Dear colleague,

Turning the magnetisation of your film from the length of the strip to its width moves the tip by an amount that gives the magnetoelastic coupling constant $B$, sign included. For a film much thinner than its substrate the relation is

$$\Delta D=-\frac{3B(1+\nu)\,t_f L^2}{E\,t_s^2},$$

where $E$ and $\nu$ are Young's modulus and Poisson's ratio of the substrate, $t_f$ and $t_s$ are the thicknesses of film and substrate, and $L$ is the distance from the clamp to the point where you read the deflection. I derive it below for any thickness ratio first, and then take the thin-film limit, so that you can see what the limit costs.

## Premises and conventions

The $x$ axis runs along the strip from the clamp, $y$ across its width, and $z$ from the substrate into the film. The interface is at $z=0$, so the substrate fills $-t_s<z<0$ and the film $0<z<t_f$. The deflection $w$ is positive towards the film side, and $D=w(L)$ on the centre line.

1. Film and substrate are elastically isotropic and linear, with shear moduli $G_f$ and $G_s=E/[2(1+\nu)]$. Strains and slopes are small.
2. The film adheres perfectly and covers the strip from the clamp to $x=L$.
3. The magnetisation is uniform and lies in the plane at an angle $\phi$ to the length. Its unit vector is $\boldsymbol\alpha=(\cos\phi,\sin\phi,0)$.
4. The applied field is uniform and parallel to the magnetisation in each state that is compared. It therefore exerts neither a net force nor a torque on the strip.
5. The clamp fixes position and slope on the centre line at $x=0$ and leaves the curvature across the width free. The strains then depend on $z$ alone.
6. The energy depends on strain through the elastic energy and a magnetoelastic term linear in strain.

With tensor strains $\varepsilon_{ij}$, so that $\varepsilon_{xy}$ is half the engineering shear, the direction-dependent coupling of an isotropic film is, per volume,

$$f_{\rm me}=B\sum_{ij}\alpha_i\alpha_j\varepsilon_{ij}.$$

Some authors subtract $\tfrac13 B\sum_i\varepsilon_{ii}$. That term does not depend on $\phi$, and we shall see that such terms leave $\Delta D$ unchanged.

## Which strain responds to the rotation

Write the two in-plane normal strains as a mean and a half-difference:

$$\varepsilon_{xx}=p+q,\qquad \varepsilon_{yy}=p-q.$$

The isotropic elastic energy density, with Lamé constant $\lambda$ and shear modulus $G$, is

$$f_{\rm el}=\frac{\lambda}{2}\Big(\sum_i\varepsilon_{ii}\Big)^2+G\sum_{ij}\varepsilon_{ij}^2 .$$

The trace is $2p+\varepsilon_{zz}$, and $\varepsilon_{xx}^2+\varepsilon_{yy}^2=2p^2+2q^2$. Hence

$$f_{\rm el}=\Big[\frac{\lambda}{2}(2p+\varepsilon_{zz})^2+G(2p^2+\varepsilon_{zz}^2)\Big]+2Gq^2+2G\varepsilon_{xy}^2+2G(\varepsilon_{xz}^2+\varepsilon_{yz}^2).$$

The half-difference $q$ does not mix with any other strain. The magnetoelastic term becomes

$$f_{\rm me}=B\big[\cos^2\!\phi\,(p+q)+\sin^2\!\phi\,(p-q)+2\sin\phi\cos\phi\,\varepsilon_{xy}\big]$$

$$\phantom{f_{\rm me}}=B\,[\,p+q\cos2\phi+\varepsilon_{xy}\sin2\phi\,].$$

Three conclusions follow.

- The part that contains $p$ and $\varepsilon_{zz}$ has no $\phi$ in it. The mean strain and the mean curvature therefore stay put when the magnetisation turns.
- The strains $\varepsilon_{xz}$ and $\varepsilon_{yz}$ enter as squares alone, so they vanish at the minimum.
- The part in $\varepsilon_{xy}$ describes in-plane shear and twist. It is separate from $q$, and its drive vanishes at $\phi=0$ and at $\phi=\pi/2$.

The bending that you measure comes from $q$, and the modulus that resists it is the shear modulus.

## Equilibrium of the bilayer

Since the strains depend on $z$ alone, compatibility makes the in-plane strains linear in $z$, with the same line running through both layers:

$$\varepsilon_{xx}=e_x-\kappa_x z,\qquad \varepsilon_{yy}=e_y-\kappa_y z,\qquad \kappa_x=\frac{\partial^2w}{\partial x^2},\quad \kappa_y=\frac{\partial^2w}{\partial y^2}.$$

The minus sign says that a strip curving towards the film side is compressed on that side. The half-difference is then

$$q(z)=e-\chi z,\qquad e=\tfrac12(e_x-e_y),\qquad \chi=\tfrac12(\kappa_x-\kappa_y).$$

Because $\kappa_x=\tfrac12(\kappa_x+\kappa_y)+\chi$ and the mean curvature does not depend on $\phi$, a rotation gives $\Delta\kappa_x=\Delta\chi$.

With $C=\cos2\phi$, the part of the energy per area that contains $q$ is

$$u=\int_{-t_s}^{0}2G_s(e-\chi z)^2dz+\int_0^{t_f}\big[2G_f(e-\chi z)^2+BC(e-\chi z)\big]dz .$$

No external load acts on the strip, so $u$ is a minimum with respect to $e$ and $\chi$. The two derivatives give

$$4G_s\Big(e\,t_s+\frac{\chi t_s^2}{2}\Big)+4G_f\Big(e\,t_f-\frac{\chi t_f^2}{2}\Big)+BC\,t_f=0,$$

$$4G_s\Big(\frac{e\,t_s^2}{2}+\frac{\chi t_s^3}{3}\Big)+4G_f\Big(-\frac{e\,t_f^2}{2}+\frac{\chi t_f^3}{3}\Big)-\frac{BC\,t_f^2}{2}=0 .$$

The first is the balance of forces, the second the balance of moments. Now introduce the pure numbers

$$r=\frac{t_f}{t_s},\qquad g=\frac{G_f}{G_s},\qquad k=\chi t_s,\qquad b=\frac{BC}{4G_s}.$$

Dividing the first equation by $4G_st_s$ and the second by $4G_st_s^2$ leaves

$$(1+gr)\,e+\tfrac12(1-gr^2)\,k=-br,$$

$$\tfrac12(1-gr^2)\,e+\tfrac13(1+gr^3)\,k=\tfrac12br^2 .$$

To eliminate $e$, multiply the second equation by $(1+gr)$ and subtract $\tfrac12(1-gr^2)$ times the first. The right-hand side is

$$\tfrac12br^2(1+gr)+\tfrac12br(1-gr^2)=\tfrac12br(1+r),$$

and the coefficient of $k$ on the left is

$$\tfrac13(1+gr)(1+gr^3)-\tfrac14(1-gr^2)^2=\tfrac1{12}\big(1+4gr+6gr^2+4gr^3+g^2r^4\big).$$

Solving for $k$ and restoring the units,

$$\chi=\frac{3BC\,t_f}{2G_st_s^2}\,F,\qquad F=\frac{1+r}{1+4gr+6gr^2+4gr^3+g^2r^4}.$$

A growth stress in the film would add terms linear in strain to the energy. If it does not depend on $\phi$, it shifts $e$ and $\chi$ by constants, because the equations are linear, and these constants cancel between two magnetisation states. The same holds for the trace term mentioned under the conventions.

## From curvature to tip deflection

Turning the magnetisation from length to width takes $C$ from $1$ to $-1$, so

$$\Delta\kappa_x=\Delta\chi=-\frac{3B\,t_f}{G_st_s^2}\,F .$$

This curvature is uniform along the strip. With $w=0$ and $\partial w/\partial x=0$ at the clamp, integrating twice gives $\Delta D=\tfrac12\Delta\kappa_xL^2$. Substituting $G_s=E/[2(1+\nu)]$,

$$\Delta D=-\frac{3B\,t_fL^2}{2G_st_s^2}\,F=-\frac{3B(1+\nu)\,t_fL^2}{E\,t_s^2}\,F .$$

For small $r$ at fixed $g$,

$$F=1+(1-4g)\,r+O(r^2).$$

Thus $F\to1$ in the thin-film limit, the elastic constants of the film drop out, and

$$\boxed{\;|\Delta D|=\frac{3|B|(1+\nu)\,t_fL^2}{E\,t_s^2}\;}$$

If you read the angle of a reflected beam, you need the change of slope at the same point. It is $\Delta\theta=\Delta\kappa_xL=2\Delta D/L$.

## The factor $1+\nu$ by a second route

In the thin-film limit you can also get the result from forces. Hold the strip flat. The magnetoelastic stress $\partial f_{\rm me}/\partial\varepsilon_{ij}$ is then $B$ along $x$ when the magnetisation lies along the length, and $B$ along $y$ when it lies along the width. The film force per width, $Bt_f$, acts at a distance $t_s/2$ from the mid-plane of the substrate, which makes a moment per width $M=\tfrac12Bt_ft_s$ about the corresponding direction of bending.

For a free isotropic plate, Hooke's law in plane stress gives

$$\kappa_x=\frac{12}{E\,t_s^3}\,(M_x-\nu M_y),$$

where $M_x$ bends the length and $M_y$ bends the width. The two states have

$$\kappa_x^{\rm length}=\frac{6Bt_f}{E\,t_s^2},\qquad \kappa_x^{\rm width}=-\nu\,\frac{6Bt_f}{E\,t_s^2}.$$

Their difference, width minus length, is $-6B(1+\nu)t_f/(E\,t_s^2)$, in agreement with the energy calculation. The $1$ comes from removing the stress along the length. The $\nu$ comes from the new stress across the width, which bends the length the opposite way through the Poisson effect.

## What this means for your measurement

**Angle dependence.** For a field held at an intermediate angle, $C=\cos2\phi$ gives

$$D(\phi)-D(0)=\tfrac12(1-\cos2\phi)\,\Delta D=\Delta D\,\sin^2\!\phi .$$

The twist that appears at these angles contributes a displacement proportional to $xy$, which vanishes on the centre line. In a fit of your readings of $D(\phi)-D(0)$ to $\sin^2\!\phi$, the amplitude is $\Delta D$.

**Error budget.** Solving the thin-film formula for $B$ and taking logarithmic differentials gives

$$\frac{dB}{B}=\frac{d(\Delta D)}{\Delta D}+\frac{dG_s}{G_s}+2\,\frac{dt_s}{t_s}-\frac{dt_f}{t_f}-2\,\frac{dL}{L}.$$

A relative error in the substrate thickness or in the length counts twice. If you know the shear modulus of the strip directly, you can use it and need neither $E$ nor $\nu$ separately.

**Conversion to magnetostriction.** Let $\lambda_s$ be the traceless part of the strain along the magnetisation in a free piece of the film. By symmetry about the magnetisation this strain has the principal values $(\varepsilon,-\varepsilon/2,-\varepsilon/2)$. Its energy density is $\tfrac32G_f\varepsilon^2+B\varepsilon$, which is smallest at

$$\lambda_s=\varepsilon=-\frac{B}{3G_f}.$$

A film that lengthens along its magnetisation has negative $B$, and by the formula for $\Delta D$ its tip moves towards the film side when the magnetisation turns from length to width. Note that the conversion needs $G_f$, whereas $B$ in the thin-film limit does not.

**Use in a memory cell.** If a cell made from this film carries imposed in-plane strains $\varepsilon_{xx}$ and $\varepsilon_{yy}$, the magnetoelastic energy density for magnetisation along $y$ minus that along $x$ is

$$\Delta f=-B(\varepsilon_{xx}-\varepsilon_{yy}).$$

For negative $B$, a larger tensile strain along $x$ favours magnetisation along $x$. So the constant read from the cantilever gives the strain contribution to the anisotropy directly.

## Numerical illustration: a Tb–Fe film on a glass strip

Take a model of an amorphous Tb–Fe film on glass, magnetised in plane by the applied field. The elastic constants are assumed round values, and the deflection is a made-up reading, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| film thickness $t_f$ | 500 nm | given |
| substrate thickness $t_s$ | 0.15 mm | given |
| length $L$ | 20 mm | given |
| deflection change $\Delta D$, length to width | 2400 nm, towards the film side | given |
| substrate Young's modulus $E$ | 70 GPa | assumed |
| substrate Poisson's ratio $\nu$ | 0.2 | assumed |
| film shear modulus $G_f$ | 25 GPa | assumed |

The thin-film formula, solved for the coupling, gives

$$B=-\frac{E\,t_s^2\,\Delta D}{3(1+\nu)\,t_fL^2},$$

which is −5.25 MPa. The corresponding change of slope at the tip is 2.40 × 10⁻⁴ rad.

For the finite thickness of the film, the substrate shear modulus is 29.2 GPa, so that $r$ = 0.00333 and $g$ = 0.857. These give $F$ = 0.9919. Dividing the thin-film value by $F$ yields $B$ = −5.29 MPa. For this strip the thin-film formula therefore understates $|B|$ by 0.81 percent of the corrected value.

The full factor $F$ drops steadily below the thin-film limit as the film gets thicker relative to the substrate, and the first-order expansion drops faster still. Both are plotted against $r$ with the modulus ratio held at $g$ = 0.857. The vertical line marks your strip, where the two curves nearly coincide and lie close to the limit.

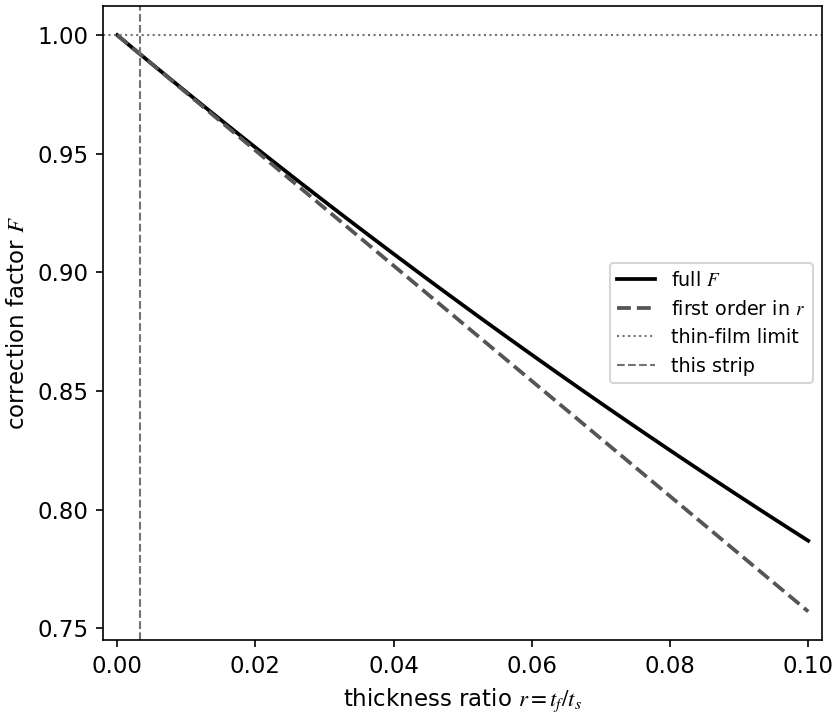

The corrected coupling corresponds to $\lambda_s$ = 7.06 × 10⁻⁵, a lengthening along the magnetisation. In a cell of the same model film with an imposed strain difference $\varepsilon_{xx}-\varepsilon_{yy}$ = 0.001, it favours the $x$ axis over the $y$ axis by 5290 J/m³.